# Two-wave gap at L: scaling and limits

## Statement

An electron of free mass $m$ moves in a local periodic potential with Fourier components $V_{\mathbf G}=\Omega^{-1}\int_\Omega V(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r$, where $\Omega$ is the cell volume and $V_0=0$. Let $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$. If the state is restricted to the plane waves $\mathbf k$ and $\mathbf k-\mathbf G$, then

$$E_\pm=\frac{\varepsilon_{\mathbf k}+\varepsilon_{\mathbf k-\mathbf G}}2\pm\sqrt{\left(\frac{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G}}2\right)^2+|V_{\mathbf G}|^2},\qquad \tan2\theta=\frac{2|V_{\mathbf G}|}{|\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G}|},$$

with $0\le\theta\le\pi/4$ and $\sin^2\theta$ the weight of the minority wave. On the Bragg plane the splitting is $2|V_{\mathbf G}|$.

For fcc and $\mathbf G=(2\pi/a)(1,1,1)$, the point L is $\mathbf G/2$. Write $\mathbf k=\mathbf G/2+\mathbf q$ and define

$$E_L=\frac{\hbar^2G^2}{8m}=\frac{3h^2}{8ma^2},\quad x=\frac{2q_\parallel}{G},\quad y=\frac{2q_\perp}{G},\quad u=\frac{|V_{\mathbf G}|}{E_L}.$$

The five quantities $\hbar^2/m$, $G$, $|V_{\mathbf G}|$, $q_\parallel$, $q_\perp$ contain two independent dimensions, energy and length, so three groups remain:

$$\frac{E_\pm}{E_L}=1+x^2+y^2\pm\sqrt{4x^2+u^2}.$$

| Quantity | $\lvert x\rvert\ll u/2$ | $\lvert x\rvert\gg u/2$ |
|---|---|---|
| Splitting | $2\lvert V_{\mathbf G}\rvert\,(1+2x^2/u^2)$ | $4E_L\lvert x\rvert\,(1+u^2/8x^2)$ |
| Minority weight | $1/2-\lvert x\rvert/u$ | $u^2/16x^2$ |

The leading forms of the splitting meet at $|x_c|=u/2$, that is, at $q_c=2m|V_{\mathbf G}|/\hbar^2G$. There $\theta=\pi/8$ and the splitting is $2\sqrt2\,|V_{\mathbf G}|$.

The plot below shows the splitting in units of $2|V_{\mathbf G}|$ against $|x|/|x_c|$, together with its two leading forms; in these units the curves are the same for every $u>0$. The two-wave result passes smoothly from the constant to the straight line and stands farthest above the larger of the two where they cross, by a factor $\sqrt2$.

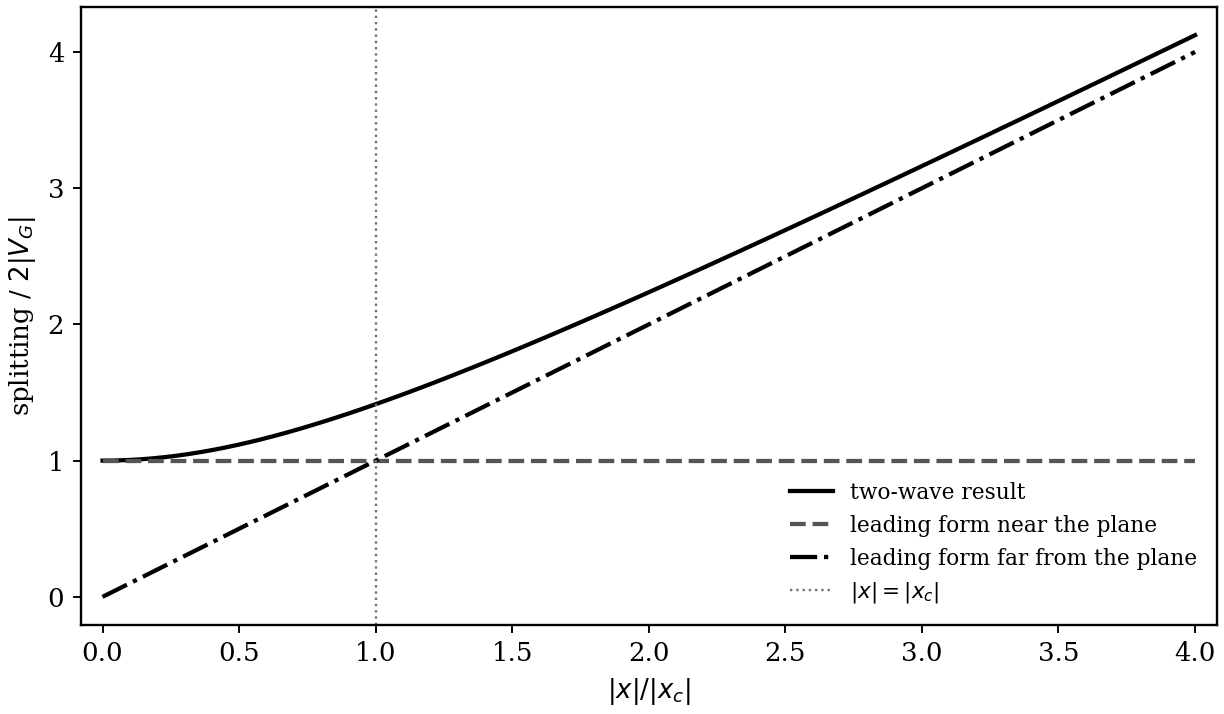

## Proof

**Secular equation.** The matrix element between the two waves is $\langle\mathbf k|V|\mathbf k-\mathbf G\rangle=V_{\mathbf G}$, so

$$(\varepsilon_{\mathbf k}-E)(\varepsilon_{\mathbf k-\mathbf G}-E)-|V_{\mathbf G}|^2=0,$$

whose roots are $E_\pm$. Let $\delta=(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G})/2>0$ and $S=\sqrt{\delta^2+|V_{\mathbf G}|^2}$. The second row of the eigenvalue equation gives the lower state an amplitude ratio of modulus $\tan\theta=(S-\delta)/|V_{\mathbf G}|$. Hence $\tan2\theta=|V_{\mathbf G}|/\delta$ and $\sin^2\theta=(1-\delta/S)/2$. For $\delta<0$ the waves exchange roles.

**Scaled form.** In units of $E_L$ the free energies are $(1\pm x)^2+y^2$. Their mean is $1+x^2+y^2$ and their half-difference is $2x$. Expanding $\sqrt{4x^2+u^2}$ and $\sin^2\theta$ in $x/u$ or $u/x$ gives the table.

**Level order.** Place the origin on an atom of a crystal with inversion symmetry there; $V_{\mathbf G}$ is then real. At L the eigenstates are $\cos(\mathbf G\cdot\mathbf r/2)$, even and labelled $L_1$, at $E_L+V_{\mathbf G}$, and $\sin(\mathbf G\cdot\mathbf r/2)$, odd and labelled $L_{2'}$, at $E_L-V_{\mathbf G}$. The order $L_{2'}$ below $L_1$ therefore requires $V_{\mathbf G}>0$.

## Weak and strong potential

Near L, $\sqrt{4x^2+u^2}\simeq u+2x^2/u$. The masses along [111], defined by $\hbar^2/m^*=\partial^2E/\partial q_\parallel^2$, are

$$\frac{m^*_\pm}{m}=\frac{u}{u\pm2}.$$

- For $u\ll2$: $m^*_\pm/m\simeq\pm(u/2)(1\mp u/2)$.
- For $u\gg2$: $m^*_\pm/m\simeq1\mp2/u$.
- At $u=2$ the lower branch changes its curvature along [111] from negative to positive.

For $u<2$ the lower branch has a saddle at L, since its transverse term is $+y^2$. On the plane it passes the upper level of L when $y^2>2u$. Thus $2|V_{\mathbf G}|$ is a splitting at fixed $\mathbf k$, and not a gap in the density of states of this model.

## Limit of the truncation

Take the potential $2V_{\mathbf G}\cos(\mathbf G\cdot\mathbf r)$ with $V_{\mathbf G}>0$. At L, the next waves $\pm3\mathbf G/2$ have energy $9E_L$. They lower the even and odd levels by $u^2/(8-u)$ and $u^2/(8+u)$ in units of $E_L$, to the order needed, so

$$E(L_1)-E(L_{2'})\simeq2V_{\mathbf G}\left(1-\frac{u^2}{64}\right).$$

At $\mathbf k=0$ the omitted wave $\mathbf k+\mathbf G$ is degenerate with $\mathbf k-\mathbf G$. Including it changes the lowest root from $2-\sqrt{4+u^2}$ to $2-\sqrt{4+2u^2}$, in units of $E_L$. The leading shift doubles from $-u^2/4$ to $-u^2/2$, so the two-wave branch misses half of it at Γ.

## Numbers for a copper-like model

Take an fcc model metal with assumed $a=$ 3.6 Å and assumed $V_{111}=$ 2.5 eV. These results belong to the model:

- $E_L=$ 8.70 eV and $u=$ 0.287
- $L_{2'}$–$L_1$ splitting: 5 eV in the two-wave form; the next waves of the cosine potential reduce it by 0.129 %
- crossover: $q_c=$ 0.217 Å⁻¹, a fraction 0.144 of the length ΓL
- masses along [111]: $m^*_+/m=$ 0.126 and $m^*_-/m=$ −0.168

At $|x|=x_c/4$ the splitting is 5.154 eV, and the near-plane expansion gives 5.156 eV. At $|x|=4x_c$ the values are 20.62 eV and, from the far expansion, 20.62 eV.

At fixed $V_{111}$, $E_L\propto a^{-2}$, $u\propto a^2$ and $q_c\propto a$, while the two-wave splitting at L is independent of $a$. With the compiled linear expansion of copper, 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL), $E_L$ falls and $u$ rises by 33 ppm/K.